\section*{How do I get a lattice spacing and an impurity strain from a triple-Laue interferometer?}

\subsection*{Question}

My X-ray interferometer has three parallel, equally spaced lamellae of float-zone silicon: splitter, mirror and analyser. Splitter and mirror belong to one crystal, held at 293 K. The analyser is cut from another and can be moved along the diffraction vector. All readings are made up for this exercise, and the errors are independent standard deviations.

First, I move the analyser while a single-pass Michelson interferometer follows it in vacuum. The laser wavelength is $\lambda_{\rm opt}=632.991400$ nm, with relative error $1 \times 10^{-9}$. I count $n=4944844.32\pm0.01$ X-ray fringes over $m=3000.00000\pm0.00001$ optical fringes.

Second, I count photons for equal times at four spots on the analyser, after advancing it by $k$ quarters of an X-ray fringe along $+x$. The spots are the corners of a square of half-side $b=2$ mm, with $x$ along the diffraction vector.

\begin{center}
\begin{tabular}{cccccc}
spot & $(x,y)$ & $N_0$ & $N_1$ & $N_2$ & $N_3$\\ \hline
1 & $(+b,+b)$ & 3698 & 2951 & 1371 & 2040\\
2 & $(-b,+b)$ & 3552 & 1921 & 1379 & 3167\\
3 & $(-b,-b)$ & 3189 & 1402 & 1883 & 3531\\
4 & $(+b,-b)$ & 3701 & 2389 & 1238 & 2627
\end{tabular}
\end{center}

Third, the analyser is warmer than the other crystal by $\Delta T=1.2\pm0.3$ mK.

Why does the X-ray wavelength not enter the fringe period? What are the analyser's spacing, mismatch and rotation, and how much of the mismatch can I attribute to carbon or oxygen?

\subsection*{Answer}

\paragraph{The fringe period.}
Take waves $e^{i\mathbf k\cdot\mathbf r}$, two-beam diffraction, and planes of spacing $d$ perpendicular to the lamellae, with diffraction vector $\mathbf h=h\hat{\mathbf x}$, $h=2\pi/d$. If $\psi(\mathbf r)$ solves the scattering problem for one lamella, then $e^{i\mathbf k\cdot\mathbf u}\psi(\mathbf r-\mathbf u)$ solves it for the same incident wave and the lamella shifted by $\mathbf u=u\hat{\mathbf x}$. The transmitted wave is therefore unchanged, while a reflection that adds $\pm h$ to $k_x$ gains the factor $e^{\mp ihu}$.

Two paths meet at the analyser and leave it in the incident direction. One is transmitted by the splitter (S) and reflected by mirror (M) and analyser (A). The other is reflected by S and M and transmitted by A. With $a_1$ and $a_2$ their amplitudes for unshifted lamellae, the outgoing amplitude is
\begin{equation}
a_1e^{ih(u_A-u_M)}+a_2e^{ih(u_M-u_S)} .
\end{equation}
Its squared modulus is
\begin{equation}
I=I_0\bigl[1+V\cos\bigl(\varphi+h(u_S-2u_M+u_A)\bigr)\bigr],
\label{eq:fringe}
\end{equation}
where $I_0=|a_1|^2+|a_2|^2$ and $I_0Ve^{i\varphi}=2a_1a_2^*$. An incoherent spread of wavelengths and angles replaces these two expressions by their averages and leaves the shift term alone. Thus $I_0$, $V$ and $\varphi$ can depend on the wavelength, but the period in $u_A$ is $d$ for every wavelength.

\paragraph{The moir\'e.}
Set $u_S=u_M=0$. Give the analyser the uniform spacing $d_A=d+\Delta d=d(1+\eta)$, rotate it by $\varepsilon$ from $x$ towards $y$, and translate it by $s$ along $x$. Its diffraction vector is $\mathbf h_A=(2\pi/d_A)(\cos\varepsilon,\sin\varepsilon)$. I assume that each ray sees the analyser as rigidly shifted by the local displacement, with $a_1$ and $a_2$ the same over the field. That displacement follows from equating lattice phases, $h(x-u_A)=\mathbf h_A\cdot(\mathbf r-s\hat{\mathbf x})$, so the argument of the cosine in \eqref{eq:fringe} is
\begin{equation}
\theta=\varphi+\frac{2\pi}{d_A}\bigl[(1+\eta-\cos\varepsilon)\,x-y\sin\varepsilon+s\cos\varepsilon\bigr].
\end{equation}
At fixed $s$ this describes fringes of period $\Lambda=2\pi/|\mathbf h-\mathbf h_A|$. A pure mismatch gives $\Lambda=d\,d_A/|\Delta d|$, and a pure rotation gives $\Lambda=d/|2\sin(\varepsilon/2)|$. To leading order these are $d^2/|\Delta d|$ and $d/|\varepsilon|$. From here on I work to first order in $\varepsilon$:
\begin{equation}
\theta=\varphi+\frac{2\pi}{d_A}(s+\eta x-\varepsilon y),\qquad
\Lambda=\frac{d_A}{\sqrt{\eta^2+\varepsilon^2}} .
\label{eq:plane}
\end{equation}
At $s=0$, reversing $\eta$, $\varepsilon$ and $\varphi$ together leaves the image unchanged, which is why the steps in $s$ are needed to find the signs.

\paragraph{The spacing.}
By \eqref{eq:plane}, a fixed spot sees one fringe per travel $d_A$, so counting measures the spacing of the moving crystal. With the laser beam treated as a plane wave along $x$, the optical path changes by $2s$, giving one optical fringe per travel $\lambda_{\rm opt}/2$. Hence $nd_A=m\lambda_{\rm opt}/2$. Propagating errors to first order, here and below, gives
\begin{equation}
d_A=\frac{m\lambda_{\rm opt}}{2n},\qquad
\Bigl(\frac{\sigma_{d_A}}{d_A}\Bigr)^2=\Bigl(\frac{\sigma_m}{m}\Bigr)^2+\Bigl(\frac{\sigma_n}{n}\Bigr)^2+\Bigl(\frac{\sigma_\lambda}{\lambda_{\rm opt}}\Bigr)^2 .
\end{equation}
Your readings yield $d_A=192.0155699\pm0.0000008$ pm, a relative error of $4.0 \times 10^{-9}$.

\paragraph{The four phases.}
Let $\theta_j$ be the phase of spot $j$ at $s=0$. For $s=kd_A/4$ the expected counts are $N_k=\bar N[1+V\cos(\theta_j+k\pi/2)]$, where $\bar N$ is their mean. Then
\begin{equation}
P=N_0-N_2=2\bar NV\cos\theta_j,\qquad Q=N_3-N_1=2\bar NV\sin\theta_j ,
\end{equation}
and $\theta_j=\arg(P+iQ)$. For independent Poisson counts, $P$ and $Q$ are independent and each has variance $2\bar N$. Since $\delta\theta_j=(P\,\delta Q-Q\,\delta P)/(P^2+Q^2)$,
\begin{equation}
\sigma_j^2=\frac{2\bar N}{P^2+Q^2}=\frac{1}{2\bar NV^2}.
\end{equation}
The observed counts give:

\begin{center}
\begin{tabular}{cccc}
spot & $V$ & $\theta_j$ (rad) & $\sigma_j$ (rad)\\ \hline
1 & $0.50$ & $-0.373$ & $0.028$\\
2 & $0.50$ & $0.521$ & $0.028$\\
3 & $0.50$ & $1.021$ & $0.028$\\
4 & $0.50$ & $0.096$ & $0.029$
\end{tabular}
\end{center}

\paragraph{Mismatch and rotation.}
Phases are known modulo $2\pi$, so the spots fix $\eta$ and $\varepsilon$ modulo $d_A/2b$. I assume that both are smaller in magnitude than $d_A/4b=2.4 \times 10^{-8}$, so that neighbouring phases differ by less than $\pi$. On the square, the functions $1$, $x$ and $y$ are orthogonal, and an unweighted least-squares fit of \eqref{eq:plane} separates into
\begin{equation}
\eta=\frac{d_A}{8\pi b}(\theta_1-\theta_2-\theta_3+\theta_4),\qquad
\varepsilon=\frac{d_A}{8\pi b}(\theta_3+\theta_4-\theta_1-\theta_2).
\end{equation}
Each bracket has variance $\sigma_w^2=\sum_j\sigma_j^2$, so $\sigma_\eta=\sigma_\varepsilon=d_A\sigma_w/(8\pi b)$. The error of $d_A$ contributes $|\eta|\sigma_{d_A}/d_A$ to that of $\eta$, less than a millionth of $\sigma_\eta$, and I drop it for both parameters. The results are
\begin{equation}
\eta=-6.94 \times 10^{-9},\qquad \varepsilon=3.70 \times 10^{-9}\ \text{rad},\qquad \sigma_\eta=\sigma_\varepsilon=2.2 \times 10^{-10}.
\end{equation}
The analyser has the smaller spacing, the other crystal has $d=d_A/(1+\eta)=192.0155712$ pm, and the moir\'e period is $\Lambda=24.4$ mm. The relative error of $d_A$ from fringe counting is 19 times $\sigma_\eta$, so the moir\'e is the sharper measure of the mismatch.

The plot below shows your counts at spots 1 and 2, both at $y=+b$, with the curves $\bar N[1+V\cos(\theta_j+k\pi/2)]$ drawn from each spot's own mean, visibility and phase. As the analyser advances, spot 1 at $x=+b$ reaches its maximum 0.14 of a fringe later than spot 2 at $x=-b$. The phase therefore falls with increasing $x$, which by \eqref{eq:plane} is the sign of a negative $\eta$.

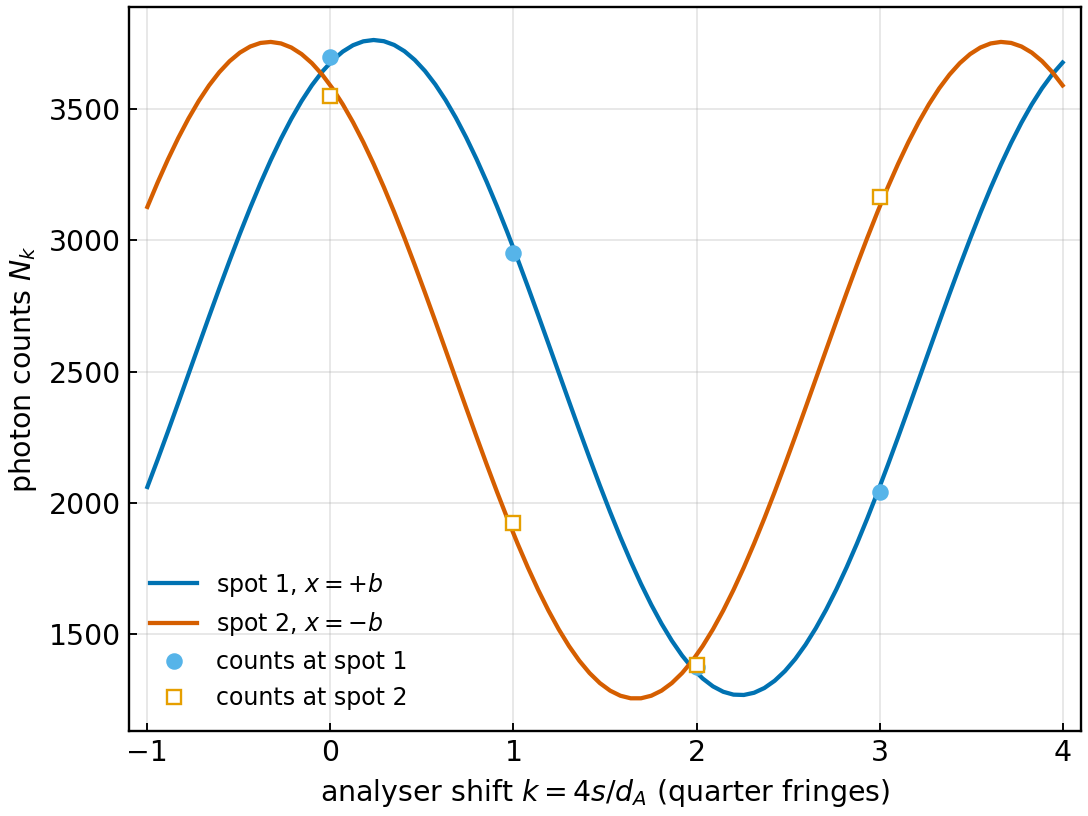

Four phases and three parameters leave one check: $w=\theta_1-\theta_2+\theta_3-\theta_4$ vanishes for a plane and also has variance $\sigma_w^2$. You have $w=0.030\pm0.057$ rad, within one standard deviation of zero and so consistent with uniform strain and rotation.

\paragraph{The impurities.}
Take a model in which thermal expansion and two dissolved species, standing for carbon and oxygen, change the spacing linearly:
\begin{equation}
\eta=\alpha\,\Delta T+\eta_{\rm imp},\qquad
\eta_{\rm imp}=\beta_{\rm C}\,\Delta c_{\rm C}+\beta_{\rm O}\,\Delta c_{\rm O}.
\end{equation}
Each $\Delta c$ is the number density in the analyser minus that in the other crystal. For silicon I use the compiled value $\alpha=2.6$ ppm/K at 293 K (Kaye and Laby Online, NPL). The coefficients $\beta_{\rm C}=-7 \times 10^{-24}$ cm$^3$ and $\beta_{\rm O}=4 \times 10^{-24}$ cm$^3$ are assumed parameters of the model. All three are treated as free of error.

The thermal part is $\alpha\,\Delta T=3.1 \times 10^{-9}$, which leaves
\begin{equation}
\eta_{\rm imp}=-1.01 \times 10^{-8},\qquad
\sigma_{\rm imp}=\sqrt{\sigma_\eta^2+\alpha^2\sigma_T^2}=8.1 \times 10^{-10}.
\end{equation}
This strain alone would give a moir\'e period of 19 mm. The thermometer supplies 93\% of its variance, and $\sigma_T$ would have to fall to $\sigma_\eta/\alpha=0.083$ mK to match the photon noise.

If the crystals differ in carbon alone, the model gives an excess $\Delta c_{\rm C}=\eta_{\rm imp}/\beta_{\rm C}=1.44 \times 10^{15}$ cm$^{-3}$, with error $\sigma_{\rm imp}/|\beta_{\rm C}|=1.2 \times 10^{14}$ cm$^{-3}$. If they differ in oxygen alone, it gives a deficit, $\Delta c_{\rm O}=-2.5 \times 10^{15}$ cm$^{-3}$, with error $2 \times 10^{14}$ cm$^{-3}$. Both fit your data equally well, because adding $-\beta_{\rm C}/\beta_{\rm O}=1.75$ oxygen atoms per added carbon atom leaves $\eta_{\rm imp}$ unchanged. The interferometer determines the combination $\eta_{\rm imp}$, and separating the two species takes an independent measurement of one concentration difference.